Hydrogen transfer rates between Si and Ge from residence times

Model

In a model of Si(100), two H atoms sit together, as an H pair, on a Si dimer or on the adjacent isolated Ge dimer. H pairs are dilute and taken not to interact. An H pair transfers as a unit, at rate u from Si to Ge and w back; it desorbs as H₂ at rates k_Si and k_Ge. All four rates are positive constants, and desorption is the sole exit from the two dimers. T_Si and T_Ge are the mean residence times on the two dimers for a start on Si or Ge.

Statement

With D = k_Si k_Ge + k_Si w + k_Ge u,

T_Si = (k_Ge + u + w)/D,  T_Ge = (k_Si + u + w)/D.

For k_Ge ≠ k_Si, put Δ = T_Si − T_Ge. Then

u = (1 − k_Si T_Si)/Δ,  w = (k_Ge T_Ge − 1)/Δ.

Problem

These kinetic data for single H pairs at 700 K are made up for the exercise and rounded. Their standard errors are independent.

Initial loss rate, start on Si: 0.0021 ± 0.0001 s⁻¹
Initial loss rate, start on Ge: 0.19 ± 0.01 s⁻¹
T_Si: 150 ± 3 s
T_Ge: 90 ± 2 s

Find the four rates and the free-energy difference F_Ge − F_Si of the H pair on the two dimers.

Solution

At time zero the H pair is still on its starting dimer, so the initial loss rates are k_Si and k_Ge. The inversion gives

u = 0.0114 ± 8.1 × 10⁻⁴ s⁻¹,
w = 0.268 ± 0.025 s⁻¹.

Detailed balance for transfer, u/w = exp[−(F_Ge − F_Si)/(k_B T)], gives

F_Ge − F_Si = k_B T ln(w/u) = 190 ± 3.9 meV.

Proof of the inversion

An H pair on Si waits 1/(k_Si + u) on average, then moves to Ge with probability u/(k_Si + u). Treating Ge likewise,

(k_Si + u)T_Si − u T_Ge = 1,
(k_Ge + w)T_Ge − w T_Si = 1.

Solving for the times gives the stated fractions, with Δ = (k_Ge − k_Si)/D. Solving for u and w gives the inversion.

Errors

To first order, differentiation gives

δu = [−T_Si δk_Si − (k_Si + u)δT_Si + u δT_Ge]/Δ,
δw = [T_Ge δk_Ge + (k_Ge + w)δT_Ge − w δT_Si]/Δ.

The independent terms add in quadrature. Both rates share the errors of T_Si and T_Ge, so their errors are correlated. In the ratio, Δ cancels:

w/u = (k_Ge T_Ge − 1)/(1 − k_Si T_Si),

δln(w/u) = (T_Ge δk_Ge + k_Ge δT_Ge)/(k_Ge T_Ge − 1) + (T_Si δk_Si + k_Si δT_Si)/(1 − k_Si T_Si).

Quadrature of these four terms, times k_B T, gives the quoted free-energy error. Treating u and w as independent would give 7.1 meV.

Survival

Let Σ = k_Si + k_Ge + u + w. The two linear rate equations give S″ + ΣS′ + DS = 0 for the survival S(t). A start on Si sets S(0) = 1 and S′(0) = −k_Si. Hence

S(t) = A exp(−λ₊t) + (1 − A)exp(−λ₋t),
λ± = [Σ ± √(Σ² − 4D)]/2,  A = (k_Si − λ₋)/(λ₊ − λ₋).

The root is real and nonzero because Σ² − 4D = (k_Si + u − k_Ge − w)² + 4uw > 0. Moreover,

A(1 − A) = u(k_Si − k_Ge)/(λ₊ − λ₋)².

Both exponentials are therefore present when k_Si ≠ k_Ge; equal desorption rates leave one. The inferred rates give λ₊ = 0.465 s⁻¹, λ₋ = 0.00673 s⁻¹ and A = −0.0101. At time zero the equation for S gives −S″(0) = u(k_Ge − k_Si) − k_Si². This is positive for the inferred rates, so the loss rate −S′ initially rises, as H pairs reach the Ge dimer, where desorption is faster.

The full loss rate −S′(t) for a start on Si is compared with the contribution of its slow exponential alone, (1 − A)λ₋ exp(−λ₋t), for k_Si = 0.0021 s⁻¹, k_Ge = 0.19 s⁻¹ and the inferred u and w. The full rate starts at k_Si, well below the slow contribution, and peaks at 8.4 s. After that the two curves merge and decay together.

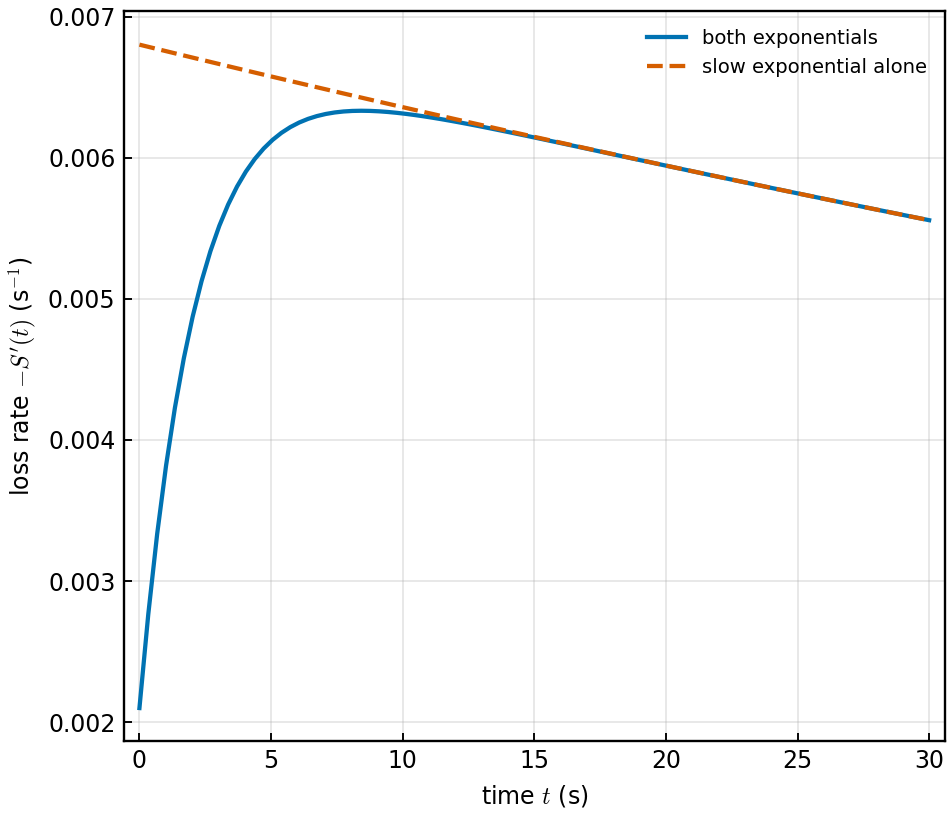

